# Where the electrons sit in a wide germanium fin

Dear colleague,

At a given electron density, the mean distance $z_c$ of the electrons from a fin sidewall fixes the voltage that their own field drops across the layer. For one occupied subband, a one-parameter envelope gives

$$z_c=\frac{3}{b},\qquad b^3=\frac{12\,m_z q^2}{\varepsilon\hbar^2}\left(N_{\rm dep}+\frac{11}{32}\,n\right).$$

Here $n$ is the electron density per unit area of one sidewall, $N_{\rm dep}$ is the depletion charge per unit area of that sidewall divided by $q$, $m_z$ is the effective mass for motion normal to the wall, and $\varepsilon$ is the permittivity of the fin in SI units. The elementary charge $q$ is positive. The derivation follows.

## Premises

1. The fin has width $W$ and two equally biased sidewall gates. Charge densities are averaged over planes parallel to the walls, and the top and bottom edges are left out. The coordinate $z$ runs from one wall ($z=0$) to the mid-plane ($z=W/2$).
2. The fin is uniformly doped with ionised acceptors of density $N_A$ and contains no holes. Each wall therefore has $N_{\rm dep}=N_AW/2$.
3. All electrons of one wall share one subband with a real, normalised envelope $\psi(z)$. The barrier at the wall is infinite, so $\psi(0)=0$. The band is parabolic, and motion along the wall separates from motion normal to it.
4. Electrons interact through their mean electrostatic field. Exchange and correlation are left out.
5. The fin is wide: the envelope has decayed before the mid-plane, so integrals over it may run to infinity. Across the layer, the acceptor field is replaced by its value at the wall.

The last section puts numbers on both parts of premise 5.

## The field and its energy

Let $g=\psi^2$, and let

$$G(z)=\int_z^\infty g(z')\,dz'$$

be the fraction of electrons deeper than $z$. By mirror symmetry the field vanishes at the mid-plane. Gauss's law for a box from $z$ to $W/2$ then gives the field, counted positive into the fin:

$$\varepsilon F(z)=q\left[N_A\left(\tfrac{W}{2}-z\right)+n\,G(z)\right].$$

It pushes electrons towards the wall. With premise 5 the first term in the bracket becomes $N_{\rm dep}$ wherever it multiplies $G$.

The field energy per unit area in this half of the fin is $\tfrac{\varepsilon}{2}\int F^2dz$. Squaring the bracket produces three terms. The pure acceptor term does not depend on the envelope. The other two are

$$U=\frac{q^2 n N_{\rm dep}}{\varepsilon}\int_0^\infty G\,dz+\frac{q^2n^2}{2\varepsilon}\int_0^\infty G^2\,dz .$$

Now hold $n$ and $N_{\rm dep}$ fixed. By Gauss's law the field in the gate insulator is then fixed too, so its energy is a constant. The free energy of motion along the wall depends on $n$ and the temperature, but not on the shape of $\psi$. The best envelope of a given family therefore minimises the kinetic energy normal to the wall plus $U$.

## The trial envelope

Take

$$\psi(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},\qquad b>0 .$$

It vanishes at the wall. The integrals below use $\int_0^\infty z^k e^{-bz}dz=k!/b^{k+1}$.

**Norm and centroid.** The norm is $\tfrac{b^3}{2}\cdot\tfrac{2}{b^3}=1$. The centroid is

$$z_c=\frac{b^3}{2}\cdot\frac{6}{b^4}=\frac{3}{b}.$$

**Kinetic energy.** Since $\psi'=\sqrt{b^3/2}\,(1-bz/2)\,e^{-bz/2}$,

$$\int_0^\infty\psi'^2dz=\frac{b^3}{2}\left(\frac1b-\frac1b+\frac{1}{2b}\right)=\frac{b^2}{4},$$

so the kinetic energy per electron is $\hbar^2b^2/(8m_z)$.

**Acceptor term.** Integration by parts gives $\int_0^\infty G\,dz=\int_0^\infty z\,g\,dz=3/b$.

**Electron term.** Integrating $g$ from $z$ to infinity gives, with $x=bz$,

$$G=e^{-x}\left(1+x+\frac{x^2}{2}\right).$$

Its square is $e^{-2x}\left(1+2x+2x^2+x^3+x^4/4\right)$. Because $\int_0^\infty x^ke^{-2x}dx=k!/2^{k+1}$,

$$\int_0^\infty G^2dz=\frac1b\left(\frac12+\frac12+\frac12+\frac38+\frac{3}{16}\right)=\frac{33}{16\,b}.$$

## The minimum

Divide the energy by $n$ and drop the constants:

$$e(b)=\frac{\hbar^2b^2}{8m_z}+\frac{q^2}{\varepsilon b}\left(3N_{\rm dep}+\frac{33}{32}\,n\right).$$

The first term favours a broad layer, the second a thin one. The derivative is

$$e'(b)=\frac{\hbar^2}{4m_zb^2}\left[b^3-\frac{12m_zq^2}{\varepsilon\hbar^2}\left(N_{\rm dep}+\frac{11}{32}n\right)\right].$$

The square bracket increases with $b$ and changes sign once, from negative to positive. Its zero is therefore the one minimum of $e(b)$, and it is the stated result.

## Why the electron term carries one half

You may prefer to start from the Hartree equation, in which an electron feels the full potential energy $V_s$ of the layer. Its slope is $V_s'=q^2nG/\varepsilon$, with $V_s(0)=0$. The two routes agree, provided the potential is frozen while the envelope is varied.

Let the potential come from a layer with parameter $a$, and let the trial envelope have parameter $b$. Integration by parts gives

$$\langle V_s\rangle=\frac{q^2n}{\varepsilon}J(b,a),\qquad J(b,a)=\int_0^\infty G_b\,G_a\,dz .$$

$J$ is symmetric in its arguments, so its derivative with respect to $b$ alone, taken at $a=b$, is half the derivative of $J(b,b)=33/(16b)$:

$$\left.\frac{\partial J}{\partial b}\right|_{a=b}=-\frac{33}{32\,b^2}.$$

This is the electron contribution already present in $e'(b)$. Self-consistency, $a=b$, thus returns the same $b$.

## What the formula says about density

Differentiating $z_c=3/b$ at fixed $N_{\rm dep}$ gives

$$\frac{d\ln z_c}{d\ln n}=-\frac13\;\frac{\tfrac{11}{32}n}{N_{\rm dep}+\tfrac{11}{32}n}.$$

For $N_{\rm dep}\ll\tfrac{11}{32}n$ the slope tends to $-1/3$, so $z_c\propto n^{-1/3}$. Depletion charge makes the dependence on $n$ weaker.

The centroid also has a direct electrical meaning. The electrons' own field drops the voltage

$$\frac{qn}{\varepsilon}\int_0^\infty G\,dz=\frac{q\,n\,z_c}{\varepsilon}$$

across the layer, the same as a charge sheet placed at $z_c$.

## A germanium fin in numbers

Take a fin of width 40 nm with 10¹⁷ cm⁻³ acceptors and 5 × 10¹² cm⁻² electrons on each sidewall. The static dielectric constant of germanium is 16.2 (compiled value, 300 K, Ioffe Institute). The mass normal to the wall is an assumed parameter, $m_z$ = 0.2 free-electron masses, and single-subband occupation remains a premise. The results therefore belong to this model fin.

How much does depletion charge weaken the dependence of the centroid on density? The plot shows $z_c=3/b$ against $n$ on logarithmic axes, with $W$ = 40 nm, a dielectric constant of 16.2 and $m_z$ = 0.2 free-electron masses held fixed, once without acceptors and once with $N_A$ = 10¹⁷ cm⁻³. Without acceptors the line is straight with slope $-1/3$; with them the electrons sit closer to the wall and the curve is flatter at low density, and the two draw together as $n$ grows.

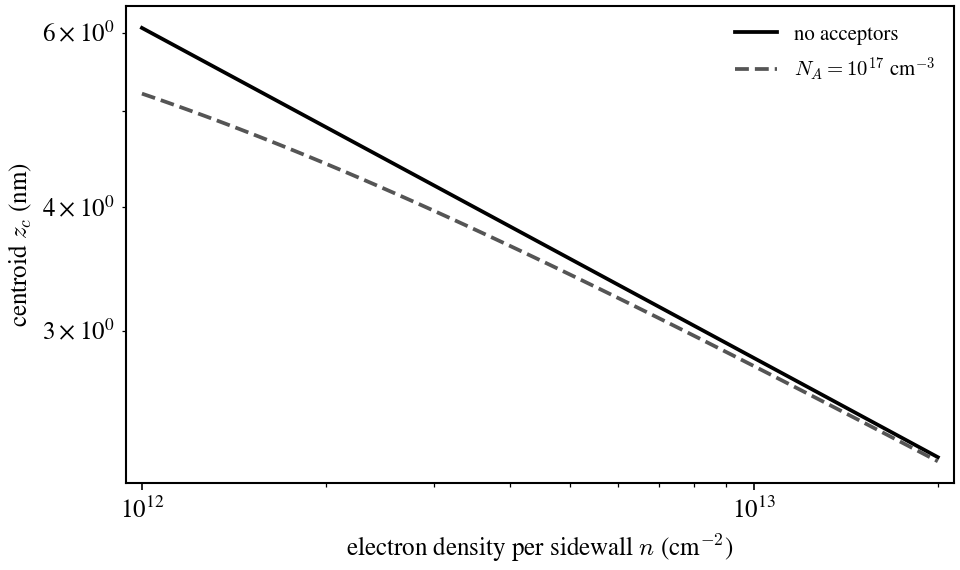

| Quantity | Value |
|---|---|
| $N_{\rm dep}=N_AW/2$ | 2.00 × 10¹¹ cm⁻² |
| $N_{\rm dep}+\tfrac{11}{32}n$ | 1.92 × 10¹² cm⁻² |
| $b$ | 0.877 nm⁻¹ |
| $z_c=3/b$ | 3.42 nm |
| $d\ln z_c/d\ln n$ | −0.299 |
| $qnz_c/\varepsilon$ | 0.191 V |

Premise 5 can now be checked in both parts. The fraction of the trial layer lying beyond the mid-plane is $G(W/2)$ = 4.1 × 10⁻⁶.

For the acceptor field, keep the full factor $N_A(W/2-z)$ in the field energy. Since $\int_0^\infty zG\,dz=\tfrac12\langle z^2\rangle=6/b^2$, this adds $-6q^2N_A/(\varepsilon b^2)$ to $e(b)$. Let $b$ still denote the value from the simple formula and write the new parameter as $sb$. Stationarity then requires

$$s^3-1+\frac{\kappa}{s}=0,\qquad \kappa=\frac{4N_A}{b\left(N_{\rm dep}+\tfrac{11}{32}n\right)}.$$

The root that tends to 1 as $\kappa\to0$ is the local minimum that continues the earlier one. Here $\kappa$ = 0.0238 and $s$ = 0.9919, so the centroid moves from 3.42 nm to 3.45 nm, a shift of 0.81 percent.